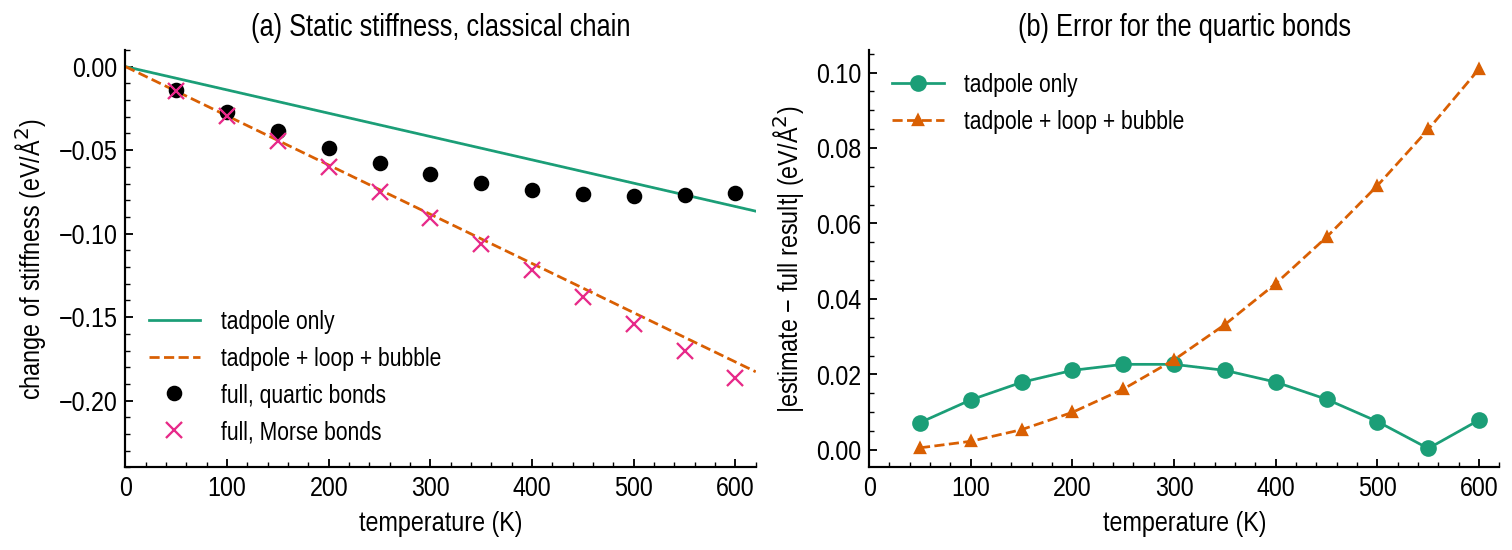

**The claim:** "Adding every correction of the same order gives a better stiffness than keeping just one."

**Where it fails:** follow the two curves in panel (b) to the right of their crossing. There the single correction has the smaller error.

The system is a classical model chain of alternating short and long bonds, held at fixed length. The stiffness is the static one, for moving the two atoms of a cell against each other. The tadpole accounts for the shift of the mean positions; the loop and bubble are the other two leading anharmonic corrections. All three are proportional to temperature $T$. The full results come from numerical integration.

For the quartic bonds, the error of the three-term sum rises from about 0.010 to 0.044 eV/Å² between 200 and 400 K. Doubling $T$ roughly quadruples it, so the main missing piece is a stiffening close to $cT^2$. The tadpole alone also lacks the loop and bubble, a net softening $bT$. The two errors are then

$$\text{all three: } cT^2, \qquad \text{tadpole: } |bT-cT^2|.$$

They are equal at $T=b/2c$, which is also where the tadpole error peaks. It should vanish at twice that temperature. Check this on the teal curve: the top of its hump lies near the crossing, and its minimum comes somewhat before the doubled value, since higher powers of $T$ also contribute. The tadpole wins on the warm side because two omissions cancel.

The magenta crosses in panel (a) show how little this success carries over. These Morse bonds have the same expansion as the quartic ones up to fourth order, so both estimates are unchanged. Yet the crosses stay near the dashed line throughout.

**Which to use, in this model:**

- **All three terms:** quartic bonds below the crossing, and Morse bonds over the whole range drawn.
- **Tadpole alone:** closer for quartic bonds from the crossing up to 600 K, by cancellation.
- **Full integration:** quartic bonds near the crossing, where both estimates miss by more than a third of the actual change.